# The Sandars–Beck dipole operator: a stray factor 2/3 in the 4p doublet of ⁶⁹Ga

The magnetic dipole hyperfine interaction of a relativistic open shell can be written as an operator on ordinary $LS$ states with three radial parameters. The first calculation of it below, in section 2, is **wrong**: it takes the spin parameter from one convention and inserts it into the operator of another. Sections 3 to 6 find the symptom, isolate the faulty line, derive the correct result and give the size of the error.

## 1. Conventions and setting

Units are SI, the electron has charge $-e$ and mass $m_e$, and $\mathbf n=\mathbf r/r$. The angular momenta $\mathbf l$, $\mathbf s$, $\mathbf j=\mathbf l+\mathbf s$ and the nuclear spin $\mathbf I$ are in units of $\hbar$. The nucleus is a point dipole $\boldsymbol\mu=g_I\mu_N\mathbf I$. We write its interaction with the electrons as

$$H=h\,\mathbf I\cdot\mathbf T ,$$

so that the electronic vector $\mathbf T$ is a frequency. Inside a level of angular momentum $J$ the projection theorem gives $\mathbf T=A\mathbf J$, which defines the hyperfine constant $A$. To first order in $H$, the states of total angular momentum $F$ and $F-1$ are then separated by the frequency $AF$.

The electrons obey the Dirac equation in one common central potential. There is one open shell $l^N$ with $l\ge1$, and mixing with other configurations is left out. An orbital is

$$\psi_{\kappa m}=\frac1r\begin{pmatrix}P_\kappa\,\Omega_{\kappa m}\\ iQ_\kappa\,\Omega_{-\kappa m}\end{pmatrix},\qquad (\boldsymbol\sigma\cdot\mathbf n)\,\Omega_{\kappa m}=-\Omega_{-\kappa m}. \tag{1}$$

Here $P$ and $Q$ are the real large and small radial components, $\Omega$ is a spinor spherical harmonic and $\boldsymbol\sigma=2\mathbf s$. The subshell $j=l-\tfrac12$ has $\kappa=l$, and the subshell $j=l+\tfrac12$ has $\kappa=-l-1$. Signs are chosen so that both large components tend to the same function $P$ in the nonrelativistic limit.

The Dirac integrals are

$$X_{\kappa'\kappa}=K\int_0^\infty\frac{P_{\kappa'}Q_\kappa+Q_{\kappa'}P_\kappa}{r^2}\,dr,\qquad K=\frac{\mu_0}{4\pi}\,\frac{ec\,g_I\mu_N}{h}. \tag{2}$$

A shell has three of them: $X_-$ within $j=l-\tfrac12$, $X_+$ within $j=l+\tfrac12$, and $X_0$ between the two. Their nonrelativistic counterpart is the single constant

$$a=\Lambda\int_0^\infty\frac{P^2}{r^3}\,dr,\qquad \Lambda=\frac{\mu_0}{4\pi}\,\frac{2\mu_B\,g_I\mu_N}{h}=\frac{\hbar K}{m_ec}.$$

The spin-dipolar vector is abbreviated as

$$\mathbf D=-\sqrt{10}\,(\mathbf s\,C^{2})^{(1)}=3\,\mathbf n(\mathbf n\cdot\mathbf s)-\mathbf s ,$$

where $C^2_q=\sqrt{4\pi/5}\,Y_{2q}$ and the bracket denotes Clebsch–Gordan coupling to rank 1 with Condon–Shortley phases. In the parameters $a_{01}$, $a_{12}$ and $a_{10}$, the first index is the spin rank and the second is the orbital rank of the operator that they multiply.

**The setting.** A free ⁶⁹Ga atom is modelled as closed shells plus one 4p electron, which gives the doublet $4p_{1/2}$, $4p_{3/2}$. The radial model of section 6 uses the nuclear charge $Z$ = 31 and an assumed constant $a$ = 450 MHz, which absorbs the nuclear moment. It gives

- $X_-$ = 991.61 MHz,
- $X_+$ = -459.17 MHz,
- $X_0$ = 230.12 MHz.

All frequencies in this text belong to that model and are not measured properties of gallium.

## 2. The wrong attempt

**This calculation is wrong, and its two final values must not be used.**

**Line 1.** Take the Sandars–Beck parameters of a p shell in terms of the Dirac integrals:

$$\begin{aligned}a_{01}&=\tfrac29\,(X_--2X_++X_0),\\ a_{12}&=\tfrac2{27}\,(10X_-+4X_+-5X_0),\\ a_{10}&=-\tfrac4{27}\,(X_-+4X_++4X_0).\end{aligned} \tag{3}$$

For the model, $a_{01}$ = 475.57 MHz, $a_{12}$ = 513.25 MHz and $a_{10}$ = -11.17 MHz.

**Line 2.** Take the nonrelativistic one-electron operator, with the spin g factor $g_s=2$ of the Dirac equation:

$$\mathbf t_{\rm nr}=\Lambda\left[\frac{\mathbf l}{r^3}+\frac{\mathbf D}{r^3}+\frac{8\pi}{3}\,\delta^3(\mathbf r)\,\mathbf s\right].$$

Its last term, the Fermi contact term, averages to $\tfrac23\,\Lambda\,4\pi|\psi(0)|^2\,\mathbf s$. The three terms therefore have the form of a radial quantity times $\mathbf l$, $\mathbf D$ and $\tfrac23\mathbf s$.

**Line 3.** Replace the three radial quantities by the three parameters of line 1:

$$\mathbf t_{\rm w}=a_{01}\,\mathbf l+a_{12}\,\mathbf D+\tfrac23\,a_{10}\,\mathbf s\qquad\text{(wrong)}.$$

**Line 4.** Project onto $\mathbf j$. In $p_{1/2}$ the vectors $\mathbf l$, $\mathbf D$, $\mathbf s$ act as $\tfrac43$, $\tfrac43$, $-\tfrac13$ times $\mathbf j$. In $p_{3/2}$ they act as $\tfrac23$, $-\tfrac2{15}$, $\tfrac13$ times $\mathbf j$. Hence

$$\begin{aligned}A_{\rm w}(\tfrac12)&=\tfrac43a_{01}+\tfrac43a_{12}-\tfrac29a_{10},\\ A_{\rm w}(\tfrac32)&=\tfrac23a_{01}-\tfrac2{15}a_{12}+\tfrac29a_{10}\end{aligned}\qquad\text{(wrong)}. \tag{4}$$

**Line 5.** Insert the numbers. The wrong answers are $A_{\rm w}(\tfrac12)$ = 1320.91 MHz and $A_{\rm w}(\tfrac32)$ = 246.13 MHz.

## 3. The symptom

### Two checks that miss the fault

In the nonrelativistic limit the integrals of a p shell become $X_-=2a$, $X_+=-a$ and $X_0=a/2$, as section 5 shows. Equation (3) then gives $a_{01}=a_{12}=a$ and $a_{10}=0$. Equation (4) returns $\tfrac83a$ and $\tfrac8{15}a$, the correct nonrelativistic constants. This check cannot detect a wrong factor on $a_{10}$, because that factor multiplies zero.

The sum of the two constants is $2a_{01}+\tfrac65a_{12}$. The spin parameter cancels in it, so the sum also comes out right whatever factor stands before $a_{10}$.

### The check that finds it

An effective operator has to return the matrix elements from which its parameters were made. For one electron, this round trip can be tested directly. The Dirac expectation values, derived in section 5 without any effective parameters, are

$$A(\tfrac12)=\tfrac43X_-,\qquad A(\tfrac32)=-\tfrac8{15}X_+ . \tag{5}$$

They give 1322.15 MHz and 244.89 MHz. Line 5 misses the first by −1.24 MHz and the second by 1.24 MHz. Both routes used the same three integrals, so the quality of the radial functions cannot explain the mismatch.

Substituting (3) into (4) shows what has happened:

$$A_{\rm w}(\tfrac12)=\tfrac43X_--\tfrac4{243}\,(X_-+4X_++4X_0).$$

**The wrong constant of the $p_{1/2}$ level depends on the wave function of the $p_{3/2}$ level**, through $X_+$ and $X_0$. A first-order expectation value in one orbital cannot depend on another, empty orbital.

The same formula fails a sign test. Reversing the overall sign of one orbital reverses $X_0$ and leaves every expectation value unchanged. Yet it moves $A_{\rm w}(\tfrac12)$ by $\tfrac{32}{243}X_0$, which is 30.3 MHz in the model.

The residuals also point to the faulty term. They are equal and opposite, and among $\mathbf l$, $\mathbf D$ and $\mathbf s$ the one vector with equal and opposite projections in the two levels is $\mathbf s$.

## 4. The faulty line

The fault is in **line 3**. Lines 1 and 2 are each correct, but they normalise the spin term differently.

In line 2 the factor $\tfrac23$ goes with the choice of $\Lambda\,4\pi|\psi(0)|^2$ as the radial quantity. In line 1 the parameter $a_{10}$ is already the whole coefficient of $\mathbf s$. The index pair 10 names the tensor ranks and says nothing about the normalisation. One and the same spin term can be written in three ways:

| Convention | Spin term | Its parameter |
|---|---|---|
| Plain, as in (3) | $a_{10}\,\mathbf s$ | $a_{10}$ |
| Contact form | $\tfrac23\,a_{10}^{\rm c}\,\mathbf s$ | $a_{10}^{\rm c}=\tfrac32a_{10}$ |
| With the g factor | $g_s\,a_{10}^{\rm g}\,\mathbf s$ | $a_{10}^{\rm g}=a_{10}/g_s$ |

In the model the three parameters are -11.17 MHz, -16.76 MHz and -5.59 MHz, and they describe the same interaction. Line 3 combined the parameter of the first row with the operator of the second.

Each row gives correct constants when it is used throughout. To transfer a parameter between conventions, first multiply out everything that stands before $\mathbf s$, and keep that product fixed.

## 5. The mended derivation

The plan is to calculate the matrix elements of the Dirac operator and of a trial operator in the same shell, and to equate them. This fixes the normalisation of every parameter.

### Step 1: the Dirac matrix element

The vector potential of the nucleus is $(\mu_0/4\pi)\,\boldsymbol\mu\times\mathbf n/r^2$. The electron couples to it through its scalar product with $ec\,\boldsymbol\alpha$, where the Dirac matrices $\boldsymbol\alpha$ have $\boldsymbol\sigma$ in their two off-diagonal blocks. Rearranging the triple product gives, for one electron,

$$\mathbf T=K\,\frac{\mathbf n\times\boldsymbol\alpha}{r^2}.$$

This operator connects a large component with a small one. With the orbitals (1), and with the labels $m'$ and $m$ suppressed,

$$\begin{aligned}\langle\kappa'|\mathbf T|\kappa\rangle=iK\int_0^\infty\frac{dr}{r^2}\Big[&P_{\kappa'}Q_\kappa\,\langle\Omega_{\kappa'}|\mathbf n\times\boldsymbol\sigma|\Omega_{-\kappa}\rangle\\ &-Q_{\kappa'}P_\kappa\,\langle\Omega_{-\kappa'}|\mathbf n\times\boldsymbol\sigma|\Omega_{\kappa}\rangle\Big].\end{aligned}$$

Define the transverse spin $\boldsymbol\sigma_\perp=\boldsymbol\sigma-\mathbf n(\mathbf n\cdot\boldsymbol\sigma)$. The product rule of the Pauli matrices gives

$$(\mathbf n\times\boldsymbol\sigma)(\boldsymbol\sigma\cdot\mathbf n)=-i\boldsymbol\sigma_\perp,\qquad(\boldsymbol\sigma\cdot\mathbf n)(\mathbf n\times\boldsymbol\sigma)=i\boldsymbol\sigma_\perp .$$

Use (1) to replace each $\Omega_{-\kappa}$ by $-(\boldsymbol\sigma\cdot\mathbf n)\Omega_\kappa$. The two terms then have the same angular factor, and

$$\langle\kappa'|\mathbf T|\kappa\rangle=-X_{\kappa'\kappa}\,\langle\Omega_{\kappa'}|\boldsymbol\sigma_\perp|\Omega_\kappa\rangle . \tag{6}$$

The small components now appear in the number $X_{\kappa'\kappa}$ and nowhere else. The angular factor is taken between ordinary two-component states of orbital angular momentum $l$.

### Step 2: the angular factors

Within one subshell, a vector $\mathbf V$ acts as $\mathbf j\,\langle\mathbf V\cdot\mathbf j\rangle/[j(j+1)]$. For both values of $\kappa$ we have $j(j+1)=\kappa^2-\tfrac14$ and $l(l+1)=\kappa(\kappa+1)$. Squaring $\mathbf l=\mathbf j-\mathbf s$ then gives

$$\mathbf s\cdot\mathbf j=\tfrac14-\tfrac12\kappa,\qquad \mathbf l\cdot\mathbf j=\tfrac12(\kappa+1)(2\kappa-1).$$

Since $\mathbf n\cdot\mathbf l=0$ and $(\mathbf n\cdot\mathbf s)^2=\tfrac14$, the other two products are

$$\mathbf D\cdot\mathbf j=\tfrac34-\mathbf s\cdot\mathbf j=\tfrac12(\kappa+1),\qquad \boldsymbol\sigma_\perp\cdot\mathbf j=2\,\mathbf s\cdot\mathbf j-\tfrac12=-\kappa .$$

Between the two subshells $\mathbf j$ has no matrix elements, so there $\mathbf s$ acts as $-\mathbf l$. For the remaining vectors use the identity

$$2\,\mathbf n(\mathbf n\cdot\mathbf s)=\mathbf s+(\boldsymbol\sigma\cdot\mathbf n)\,\mathbf s\,(\boldsymbol\sigma\cdot\mathbf n).$$

By (1), its last term is a matrix element of $\mathbf s$ between the two spinors $\Omega_{-\kappa}$. These have orbital angular momenta $l-1$ and $l+1$, which a spin operator cannot connect, so the term vanishes. Between subshells, $\mathbf n(\mathbf n\cdot\mathbf s)$ therefore acts as $\mathbf s/2$. It follows that $\mathbf D$ acts as $\mathbf s/2$ and $\boldsymbol\sigma_\perp$ as $\mathbf s$.

| Vector | Within a subshell, multiple of $\mathbf j$ | $p_{1/2}$ | $p_{3/2}$ | Between subshells, multiple of $\mathbf l$ |
|---|---|---|---|---|
| $\mathbf l$ | $2(\kappa+1)/(2\kappa+1)$ | $4/3$ | $2/3$ | $1$ |
| $\mathbf D$ | $2(\kappa+1)/(4\kappa^2-1)$ | $4/3$ | $-2/15$ | $-1/2$ |
| $\mathbf s$ | $-1/(2\kappa+1)$ | $-1/3$ | $1/3$ | $-1$ |
| $\boldsymbol\sigma_\perp$ | $-4\kappa/(4\kappa^2-1)$ | $-4/3$ | $8/15$ | $-1$ |

The last row and (6) give the Dirac constants $A=4\kappa X_{\kappa\kappa}/(4\kappa^2-1)$. For $\kappa=1$ and $\kappa=-2$ these are the values (5). Between the subshells, $\mathbf T$ acts as $X_0\,\mathbf l$.

### Step 3: matching

Three numbers thus specify the Dirac operator in the shell. Take the trial operator $a_{01}\mathbf l+a_{12}\mathbf D+a_{10}\mathbf s$, with no further factors, and require it to have the same matrix elements:

$$\begin{aligned}2(\kappa+1)(2\kappa-1)\,a_{01}+2(\kappa+1)\,a_{12}-(2\kappa-1)\,a_{10}&=4\kappa X_{\kappa\kappa},\\ a_{01}-\tfrac12a_{12}-a_{10}&=X_0 .\end{aligned} \tag{7}$$

The first equation holds once for $\kappa=l$ and once for $\kappa=-l-1$. Eliminating $a_{10}$ with the second leaves

$$(2\kappa-1)\,a_{01}+\tfrac32a_{12}=\frac{4\kappa X_{\kappa\kappa}-(2\kappa-1)X_0}{2\kappa+1}.$$

The coefficients of $a_{01}$ for the two values of $\kappa$ differ by $4l+2$, so the solution exists and is unique. Subtraction gives $a_{01}$, and back substitution gives the other two:

$$\begin{aligned}a_{01}&=\frac{2\,[\,lX_--(l+1)X_++X_0\,]}{(2l+1)^2},\\ a_{12}&=\frac{2\,[\,2l(2l+3)X_-+2(l+1)(2l-1)X_+-(2l-1)(2l+3)X_0\,]}{3(2l+1)^2},\\ a_{10}&=-\frac{4\,[\,l^2X_-+(l+1)^2X_++2l(l+1)X_0\,]}{3(2l+1)^2}.\end{aligned} \tag{8}$$

All three are linear in the Dirac integrals. For $l=1$ they reduce to (3), which proves that (3) belongs to the plain convention.

### Step 4: from one electron to the shell

Pair each of the $4l+2$ Dirac orbitals with the two-component orbital of the same $j$ and $m$. This pairs the Slater determinants of $l^N$ as well. A relativistic $LS$ state is defined as the combination of Dirac determinants that has the same coefficients as the ordinary $LS$ state.

The interaction is a sum of one-electron operators. By the Slater–Condon rules, its matrix between determinants is fixed by the one-electron elements, and step 3 has matched those. Closed subshells add nothing, because a vector operator has zero trace over $m$. Within $l^N$, the Dirac interaction therefore equals the **Sandars–Beck operator** acting on ordinary $LS$ states:

$$\boxed{\;\mathbf T_{\rm eff}=\sum_{i=1}^N\Big[a_{01}\,\mathbf l_i-\sqrt{10}\,a_{12}\,(\mathbf s\,C^2)^{(1)}_i+a_{10}\,\mathbf s_i\Big]\;} \tag{9}$$

For one p electron, the table of step 2 gives the replacement for (4):

$$\boxed{\;\begin{aligned}A(\tfrac12)&=\tfrac43a_{01}+\tfrac43a_{12}-\tfrac13a_{10},\\ A(\tfrac32)&=\tfrac23a_{01}-\tfrac2{15}a_{12}+\tfrac13a_{10}.\end{aligned}\;} \tag{10}$$

Inserting (3) now returns (5), with $X_0$ and the integral of the other level cancelling. The premises were a point dipole, first order in $H$, one central potential and a single configuration with $l\ge1$.

### Step 5: the nonrelativistic limit

For potential energy $V$ and energy $\varepsilon$ measured from the rest energy, the radial Dirac equations are

$$\frac{dP}{dr}+\frac{\kappa P}{r}=\frac{2m_ec^2+\varepsilon-V}{\hbar c}\,Q,\qquad \frac{dQ}{dr}-\frac{\kappa Q}{r}=-\frac{\varepsilon-V}{\hbar c}\,P. \tag{11}$$

In the nonrelativistic limit the first becomes $Q=(\hbar/2m_ec)(dP/dr+\kappa P/r)$. Insert this into (2) and integrate by parts. The boundary term $P^2/r^2$ vanishes at the origin for $l\ge1$, which leaves

$$X_{\kappa'\kappa}=\tfrac12(2+\kappa+\kappa')\,a .$$

Thus $X_-=(l+1)a$, $X_+=-la$ and $X_0=a/2$. Equation (8) gives $a_{01}=a_{12}=a$ and $a_{10}=0$. Under our premises, a nonzero $a_{10}$ is a relativistic effect.

## 6. The size of the error in the gallium model

### The radial integrals

The model takes for the functions in (2), at all $r$, the regular solutions of (11) with $\varepsilon=0$ and $V=-\zeta\hbar c/r$. Here $\zeta=Z\alpha$ and $\alpha$ is the fine-structure constant. With the Bohr radius $a_B$, put $x=\sqrt{8Zr/a_B}$ and $\gamma=\sqrt{\kappa^2-\zeta^2}$. Bessel's equation shows that (11) is solved by

$$Q_\kappa=C_\kappa\,\zeta\,J_{2\gamma}(x),\qquad P_\kappa=C_\kappa\left[\kappa J_{2\gamma}(x)-\frac x2\,\frac{dJ_{2\gamma}}{dx}\right].$$

We assume amplitudes of equal size, $C_1=-C_{-2}=C$. As $\zeta\to0$ at fixed $x$, both large components become $C\,(x/2)J_3(x)$. For this function $a=\Lambda C^2Z^2/(3a_B^2)$, so the assumed $a$ fixes $C$.

Insert the solutions into (2) and integrate by parts once. For $\gamma+\gamma'>1$, which holds here, the result is

$$X_{\kappa'\kappa}=48\,a\,\operatorname{sgn}(\kappa\kappa')\,(\kappa+\kappa'-1)\,W .$$

The factor $W$ is a Weber–Schafheitlin integral. With $\Sigma=\gamma+\gamma'$ and $\Delta=\gamma-\gamma'$,

$$W=\int_0^\infty\frac{J_{2\gamma}J_{2\gamma'}}{x^3}\,dx=\frac1{4\Sigma(\Sigma^2-1)\,\Gamma(2+\Delta)\,\Gamma(2-\Delta)}.$$

For $Z$ = 31, the exponent $\gamma$ is 0.97408 for $4p_{1/2}$ and 1.98717 for $4p_{3/2}$. These give the three integrals of section 1. The mended formulas (10) then yield $A(\tfrac12)$ = 1322.15 MHz and $A(\tfrac32)$ = 244.89 MHz, in agreement with (5).

### The errors

Any mix of the conventions in section 4 replaces the coefficient $a_{10}$ by $f a_{10}$. Define each error $\delta A$ as the wrong value minus the right one. By (10),

$$\delta A(\tfrac12)=-\tfrac13(f-1)\,a_{10},\qquad \delta A(\tfrac32)=+\tfrac13(f-1)\,a_{10}. \tag{12}$$

With $g_s=2$, the four mixes that involve the plain convention give:

| Mix | $f$ | $\delta A(\tfrac12)$, MHz | $\delta A(\tfrac32)$, MHz | Error of $A(\tfrac12)$, % | Error of $A(\tfrac32)$, % |
|---|---|---|---|---|---|
| $a_{10}$ used as $a_{10}^{\rm c}$ (section 2) | $2/3$ | −1.24 | 1.24 | −0.0939 | 0.507 |
| $a_{10}^{\rm c}$ used as $a_{10}$ | $3/2$ | 1.86 | −1.86 | 0.141 | −0.760 |
| $a_{10}$ used as $a_{10}^{\rm g}$ | $2$ | 3.72 | −3.72 | 0.282 | −1.52 |
| $a_{10}^{\rm g}$ used as $a_{10}$ | $1/2$ | −1.86 | 1.86 | −0.141 | 0.760 |

Equation (12) also works backwards. A round-trip residual gives $f=1+3\,\delta A(\tfrac32)/a_{10}$, which identifies the row of the table.

Because $a_{10}$ is negative in the model, the attempt of section 2 makes $A(\tfrac12)$ too small and $A(\tfrac32)$ too large. Both errors are below one percent of the constants. The relativistic correction to $A(\tfrac32)$, however, is $A(\tfrac32)-\tfrac8{15}a$ = 4.89 MHz, and the slip overstates that correction by 25 %.

The wrong curve lies above the mended one, and the gap $-a_{10}/9$ widens with nuclear charge, when the relativistic correction $A(\tfrac32)-\tfrac8{15}a$ of the model is plotted against $Z$ with $a$ held at 450 MHz. Both curves go to zero as $Z\to0$, which is why the nonrelativistic check of section 3 misses the fault.

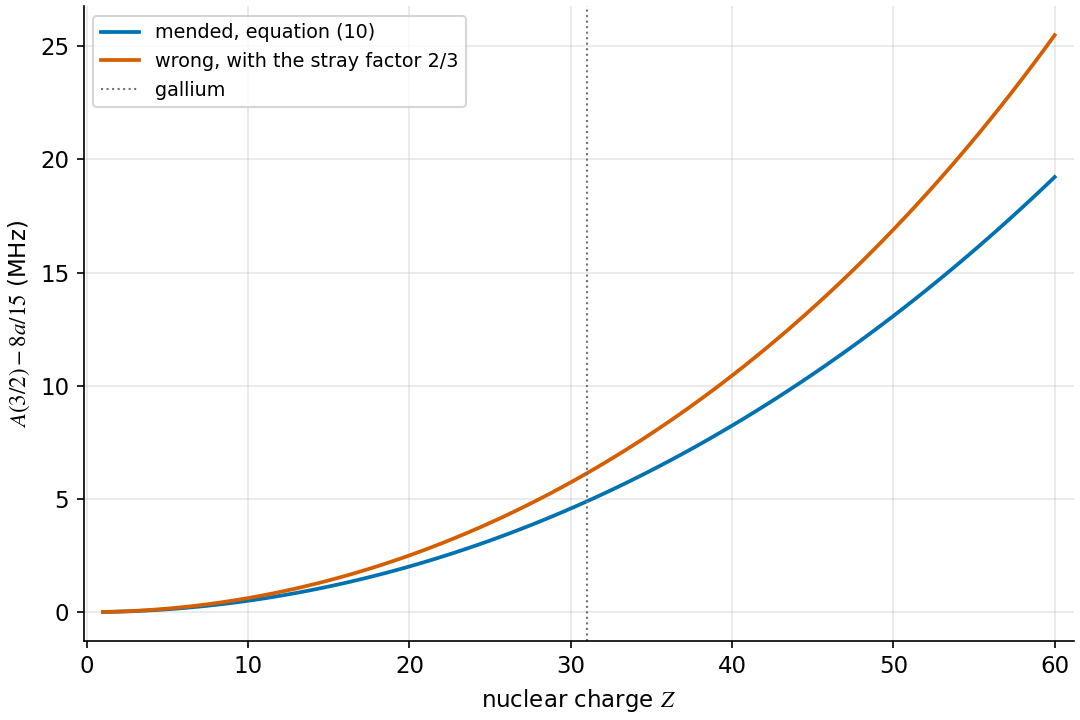

For an assumed nuclear spin $I$ = 1.5, the interval between $F=2$ and $F=1$ in $4p_{1/2}$ is off by −2.48 MHz. The dipole interval between $F=3$ and $F=2$ in $4p_{3/2}$ is off by 3.72 MHz.

For any shell $l^N$, the mix adds $(f-1)a_{10}\mathbf S$ to (9), where $\mathbf S$ is the total spin. In a pure $LS$ level with $J>0$, the projection theorem gives

$$\delta A=(f-1)\,a_{10}\,\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)},$$

which reduces to (12) for the p doublet. In a level with $L=0$, such as $p^3\;{}^4S_{3/2}$, the terms of orbital rank 1 and 2 have zero expectation value, so $A=a_{10}$. There the same stray factor $\tfrac23$ removes one third of the whole hyperfine constant.